# Which particle size slips through a fibrous exhaust filter most easily?

**Question.** I am looking at a glass-fibre filter that collects silica nanoparticles from an exhaust stream. I understand that small particles reach the fibres by diffusion and larger ones by interception, so some size in between must be caught worst. My notes say that this size varies as $U^{-1/5}$ with the face velocity $U$, and that diffusion then contributes 3/2 times as much capture as interception. Where do the exponent and the ratio come from, and how do I get the size from penetration readings?

---

**Answer.** Write the single-fibre efficiency as

$$\eta(d)=A\,U^{-2/3}d^{-4/3}+B\,d^2 ,$$

where $d$ is the particle diameter and $A$, $B$ do not depend on $d$ or $U$. Its minimum is at

$$\boxed{d_*=\left(\frac{2A}{3B}\right)^{3/10}U^{-1/5}}$$

and the ratio 3/2 follows from the same condition. Below I derive both capture laws, then the minimum, then the size from two readings.

## Premises and conventions

1. The fibres are parallel cylinders of radius $a$ and diameter $d_f=2a$, perpendicular to the flow. They fill a volume fraction $\alpha$.
2. The gas flow is steady, incompressible and creeping, with no slip at the fibre. Each fibre sits in a concentric cell of radius $b=a/\sqrt\alpha$. At the cell edge the vorticity vanishes and the radial velocity is that of a uniform stream $U$ (Kuwabara's cell model).
3. The particles are spheres with $d\ll a$ and $d\ll\lambda$, where $\lambda$ is the mean free path of the gas. The second condition is the strong-slip limit for the particle drag. Gas molecules reflect specularly from the particles.
4. Particles stick on contact. Inertia, gravity and electric forces are left out.
5. The diffusion layer on the fibre is thin compared with $a$, and its solution is used around the whole circumference.
6. Diffusion is calculated for point particles and interception for particles that follow streamlines. The two efficiencies are added.

The efficiency $\eta$ is the number of particles captured per unit time and fibre length, divided by $d_fUn_0$, where $n_0$ is the incoming number concentration.

The velocity $U$ is the face velocity, that is, volume flow per filter area. To see this, average the velocity component along the stream over the cell, with zero velocity inside the fibre. The divergence theorem turns the average into an edge integral:

$$\frac{1}{\pi b^2}\int_0^{2\pi}(b\cos\theta)(U\cos\theta)\,b\,d\theta=U .$$

## Step 1: the flow close to a fibre

Measure $\theta$ from the upstream stagnation line and set

$$\psi=f(r)\sin\theta,\qquad u_r=-\frac{f\cos\theta}{r},\qquad u_\theta=f'(r)\sin\theta .$$

Creeping flow requires $\nabla^4\psi=0$. For this angular dependence, $f$ is a combination of $r$, $1/r$, $r\ln r$ and $r^3$. With $\rho=r/a$, the four boundary conditions

$$f(a)=0,\quad f'(a)=0,\quad f(b)=Ub,\quad \left[f''+\frac{f'}{r}-\frac{f}{r^2}\right]_{r=b}=0$$

give

$$f=\frac{Ua}{\mathrm{Ku}}\left[\rho\ln\rho-\frac{\alpha\rho^3}{4}-\frac{1-\alpha}{2}\rho+\frac{2-\alpha}{4\rho}\right],$$

$$\mathrm{Ku}=-\frac12\ln\alpha-\frac34+\alpha-\frac{\alpha^2}{4}.$$

Both $f$ and $f'$ vanish at the fibre, so the first surviving Taylor term is quadratic. The second derivative of the bracket with respect to $\rho$ at $\rho=1$ is $2(1-\alpha)$. With $y=r-a\ll a$,

$$\psi\simeq\frac{\kappa U}{a}y^2\sin\theta,\qquad \kappa=\frac{1-\alpha}{\mathrm{Ku}},$$

and therefore

$$u_\theta\simeq\frac{2\kappa U}{a}y\sin\theta,\qquad u_r\simeq-\frac{\kappa U}{a^2}y^2\cos\theta .$$

## Step 2: interception gives $d^2$

A particle touches the fibre when its centre comes within $y=d/2$. Along a streamline $\psi$ is constant, so $y\propto(\sin\theta)^{-1/2}$, and the closest approach is at $\theta=\pi/2$. The limiting streamline passes through $y=d/2$ there. All gas between it and the fibre delivers its particles.

Counting both sides of the fibre,

$$\eta_R=\frac{2}{2aU}\int_0^{d/2}\frac{2\kappa U}{a}y\,dy=\frac{\kappa d^2}{4a^2}=\kappa\frac{d^2}{d_f^2}.$$

Hence

$$\eta_R=Bd^2,\qquad B=\frac{\kappa}{d_f^2}.$$

The velocity cancels because the intercepted flow and the reference flow are both proportional to $U$.

**What the no-slip premise demands.** Suppose the wall had a slip length $s$ at the same wall shear. Then $y$ in the integrand would become $y+s$, and

$$\int_0^{d/2}(y+s)\,dy=\frac{d^2}{8}\left(1+\frac{4s}{d}\right).$$

The $d^2$ law thus needs $4s\ll d$, while the strong-slip drag needs $d\ll\lambda$. Together they require $4s\ll d\ll\lambda$. A fibre wall with $s$ comparable to $\lambda$ does not meet this chain. No slip at the fibre is therefore a separate premise of the model, and it does not follow from strong slip at the particle.

## Step 3: strong slip gives a diffusivity proportional to $d^{-2}$

Let a particle of radius $d/2$ move slowly at velocity $\mathbf V$ through a gas of number density $n_g$ and molecular mass $m_g$. Because $d\ll\lambda$, incoming molecules keep their equilibrium velocity distribution. The particle is much heavier than a molecule, so a molecule of relative velocity $\mathbf g=\mathbf v-\mathbf V$ rebounds with unchanged relative speed.

For impact parameter $q$, specular reflection through an angle $\chi$ gives $1-\cos\chi=2-2q^2/(d/2)^2$. The momentum-transfer cross-section is

$$\int_0^{d/2}(1-\cos\chi)\,2\pi q\,dq=\frac{\pi d^2}{4}.$$

The mean force is this cross-section times $n_gm_g\langle|\mathbf g|\mathbf g\rangle$. To first order in $\mathbf V$,

$$|\mathbf g|\,\mathbf g\simeq v\mathbf v-v\mathbf V-\frac{\mathbf v(\mathbf v\cdot\mathbf V)}{v}.$$

For an isotropic distribution the first term averages to zero, the second to $-\bar v\mathbf V$ and the third to $-\bar v\mathbf V/3$, with $\bar v=\sqrt{8k_BT/(\pi m_g)}$. The force is therefore $-\zeta\mathbf V$, where

$$\zeta=\frac{\pi d^2}{4}\,n_gm_g\,\frac{4\bar v}{3}=\frac{\pi}{3}n_gm_g\bar v\,d^2 .$$

Einstein's relation $D=k_BT/\zeta$ now gives

$$D=\frac{K}{d^2},\qquad K=\frac{3k_BT}{\pi n_gm_g\bar v}.$$

## Step 4: diffusion gives $U^{-2/3}d^{-4/3}$

In the thin layer, diffusion along the surface is dropped against diffusion across it. The concentration $n$ obeys

$$\frac{u_\theta}{a}\frac{\partial n}{\partial\theta}+u_r\frac{\partial n}{\partial y}=D\frac{\partial^2n}{\partial y^2},$$

with $n=0$ at $y=0$ and $n\to n_0$ outside the layer. Try $n=n_0F(\xi)$ with $\xi=y/\delta(\theta)$. Inserting the velocities from Step 1 gives

$$F''+\frac{\kappa U}{Da^2}\,\delta^2\left(2\delta'\sin\theta+\delta\cos\theta\right)\xi^2F'=0 .$$

This is an ordinary equation for $F$ if the factor in front of $\xi^2F'$ is constant. Choose the constant 3, which fixes the scale of $\delta$. For $g=\delta^3$ the condition reads

$$\frac23\sin\theta\,g'+\cos\theta\,g=\frac{3Da^2}{\kappa U}.$$

Multiplication by $\frac32\sin^{1/2}\theta$ makes the left side the derivative of $g\sin^{3/2}\theta$. The layer thickness must be finite at $\theta=0$, so the integration constant vanishes and

$$\delta^3=\frac{9Da^2}{2\kappa U}\,\frac{S(\theta)}{\sin^{3/2}\theta},\qquad S(\theta)=\int_0^\theta\sin^{1/2}t\,dt .$$

The equation $F''=-3\xi^2F'$ with $F(0)=0$ and $F(\infty)=1$ has the wall slope

$$F'(0)=\left[\int_0^\infty e^{-\xi^3}d\xi\right]^{-1}=\frac{1}{\Gamma(4/3)} .$$

The flux into the wall is $Dn_0/[\Gamma(4/3)\,\delta]$. It falls to zero at the rear line $\theta=\pi$, where $\delta$ diverges. Summing over both halves of the fibre and dividing by $2aUn_0$,

$$\eta_D=\frac{D}{U\,\Gamma(4/3)}\int_0^\pi\frac{d\theta}{\delta}
=\frac{D}{U\,\Gamma(4/3)}\left(\frac{2\kappa U}{9Da^2}\right)^{1/3}\int_0^\pi\frac{\sin^{1/2}\theta}{S^{1/3}}\,d\theta .$$

Since $dS=\sin^{1/2}\theta\,d\theta$, the last integral is $\frac32S(\pi)^{2/3}$. With $a=d_f/2$,

$$\eta_D=C\,\kappa^{1/3}\left(\frac{D}{Ud_f}\right)^{2/3},\qquad
C=\frac{3^{1/3}S(\pi)^{2/3}}{\Gamma(4/3)},\qquad
S(\pi)=\frac{\sqrt\pi\,\Gamma(3/4)}{\Gamma(5/4)} .$$

Numerically, $C$ = 2.892. Inserting $D=K/d^2$ gives

$$\eta_D=A\,U^{-2/3}d^{-4/3},\qquad A=C\kappa^{1/3}\left(\frac{K}{d_f}\right)^{2/3}.$$

## Step 5: the minimum

Differentiate the sum at fixed $U$:

$$\frac{d\eta}{dd}=-\frac43AU^{-2/3}d^{-7/3}+2Bd .$$

Setting this to zero and multiplying by $d^{7/3}$ gives

$$d_*^{10/3}=\frac{2A}{3B}U^{-2/3}.$$

Raising both sides to the power $3/10$ yields the boxed formula. The second derivative,

$$\frac{28}{9}AU^{-2/3}d^{-10/3}+2B,$$

is positive for every $d>0$. The stationary point is therefore the unique global minimum of $\eta$.

The ratio of the two contributions there is

$$\frac{\eta_D}{\eta_R}\bigg|_{d_*}=\frac{A}{B}U^{-2/3}d_*^{-10/3}=\frac32 .$$

Diffusion supplies 3/5 of the capture and interception 2/5. The unequal shares reflect the exponents: at the minimum the slopes cancel, so $\frac43\eta_D=2\eta_R$. The total is

$$\eta_{\min}=\frac52Bd_*^2\propto U^{-2/5}.$$

Substituting the derived $A$ and $B$ also shows how the size depends on the filter and the gas:

$$d_*=\left(\frac{2C}{3}\right)^{3/10}\left(\frac{Kd_f^2}{\kappa U}\right)^{1/5}.$$

## Step 6: from efficiency to penetration

Let the filter have thickness $L$, and let the gas reach each layer of fibres with a uniform concentration $n$. The fibre length per unit volume is $4\alpha/(\pi d_f^2)$. A particle balance over a slice $dx$ gives

$$-U\frac{dn}{dx}=\eta\,d_fUn\,\frac{4\alpha}{\pi d_f^2},$$

so the penetration $P=n(L)/n(0)$ satisfies

$$-\ln P=\frac{4\alpha L}{\pi d_f}\,\eta .$$

The prefactor does not depend on particle size. The least efficient capture and the greatest penetration therefore occur at the same $d_*$, and $-\ln P$ has the same two powers of $d$ as $\eta$.

## Numerical illustration: a formal fit

The following penetration readings are made up to show the arithmetic, at a face velocity of 0.05 m/s. The two powers of $d$ and their velocity scaling are imposed on them as a fitting formula, without the premises above:

| Particle diameter (nm) | Penetration (%) |
|---:|---:|
| 30 | 7 |
| 180 | 16 |

Call the two diameters $d_1$ and $d_2$, the penetrations $P_1$ and $P_2$, and let $r=d_2/d_1$. With $x=d/d_1$, write

$$-\ln P=\mathcal A\,x^{-4/3}+\mathcal B\,x^2 .$$

The two readings give two linear equations, with the solution

$$\mathcal B=\frac{-\ln P_2+r^{-4/3}\ln P_1}{r^2-r^{-4/3}},\qquad \mathcal A=-\ln P_1-\mathcal B .$$

Here $\mathcal A$ = 2.62 and $\mathcal B$ = 0.0442. The common prefactor of Step 6 cancels in their ratio, so

$$d_*=d_1\left(\frac{2\mathcal A}{3\mathcal B}\right)^{3/10}.$$

This gives **$d_*$ = 90.3 nm**, which lies between the two test sizes. At the minimum $-\ln P=\frac52\mathcal B(d_*/d_1)^2$, so the greatest penetration is 36.7 %.

These numbers belong to the fit and do not predict the behaviour of a real silica filter. To see why, take a model gas with an assumed temperature of 300 K, molecular mass of 29 amu and mass density $n_gm_g$ of 1.2 kg/m³, and an assumed fibre volume fraction of 0.05. The last formula of Step 5, solved for the fibre size, is

$$d_f=\left(\frac{2C}{3}\right)^{-3/4}\left(\frac{\kappa U d_*^5}{K}\right)^{1/2}.$$

It would require a fibre radius $a=d_f/2$ of 68.9 nm, which is smaller than $d_*$. This contradicts the premise $d\ll a$, so for this gas and packing the readings lie outside the range of the derivation.

Now raise the face velocity in the fitting formula to 0.1 m/s. The size scales as $U^{-1/5}$ and $-\ln P$ at the minimum as $U^{-2/5}$. The most penetrating diameter moves to **78.6 nm**, and the penetration there rises to 46.8 %. The higher velocity lowers the diffusion term and leaves the interception term unchanged, so the balance between them shifts to smaller diameters.

How does a higher face velocity change which particles slip through the filter? The plot shows the fitted penetration against particle diameter at 0.05 m/s and 0.1 m/s, with $\mathcal A$ and $\mathcal B$ fixed by the two readings and only the diffusion term scaled, as $U^{-2/3}$. The peak becomes higher and moves to a smaller diameter, while the two curves draw together at large diameters, where interception dominates.

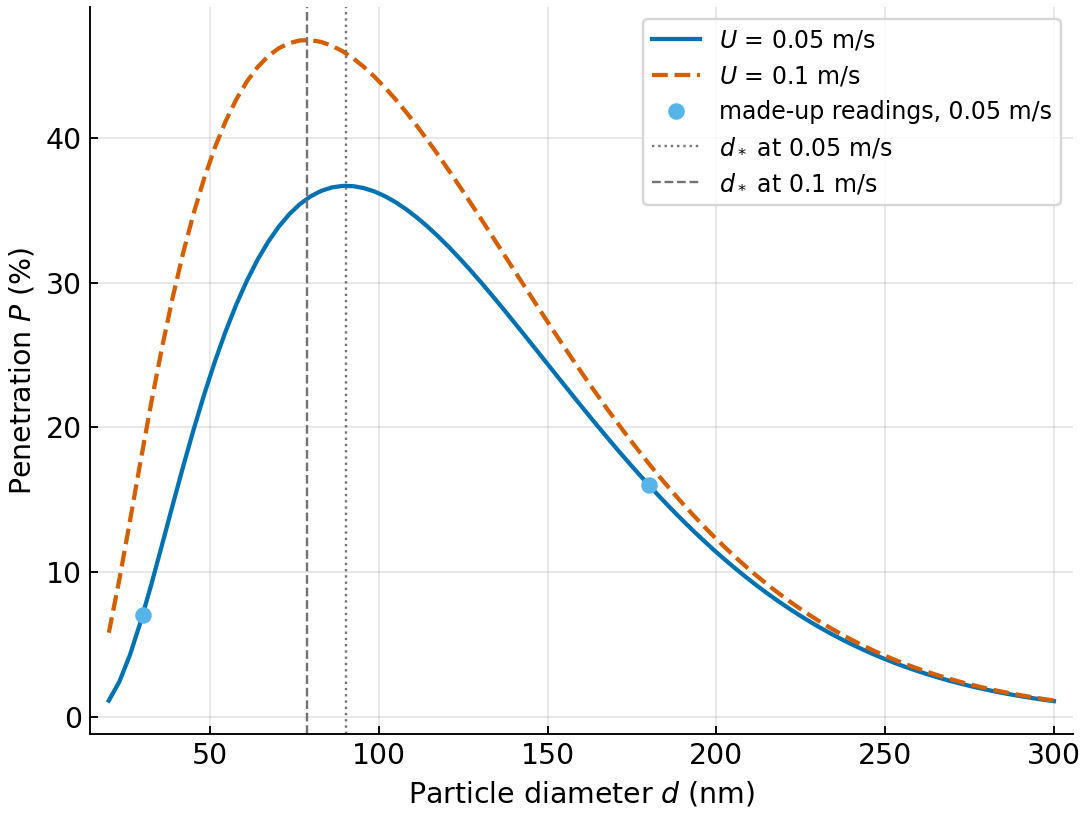

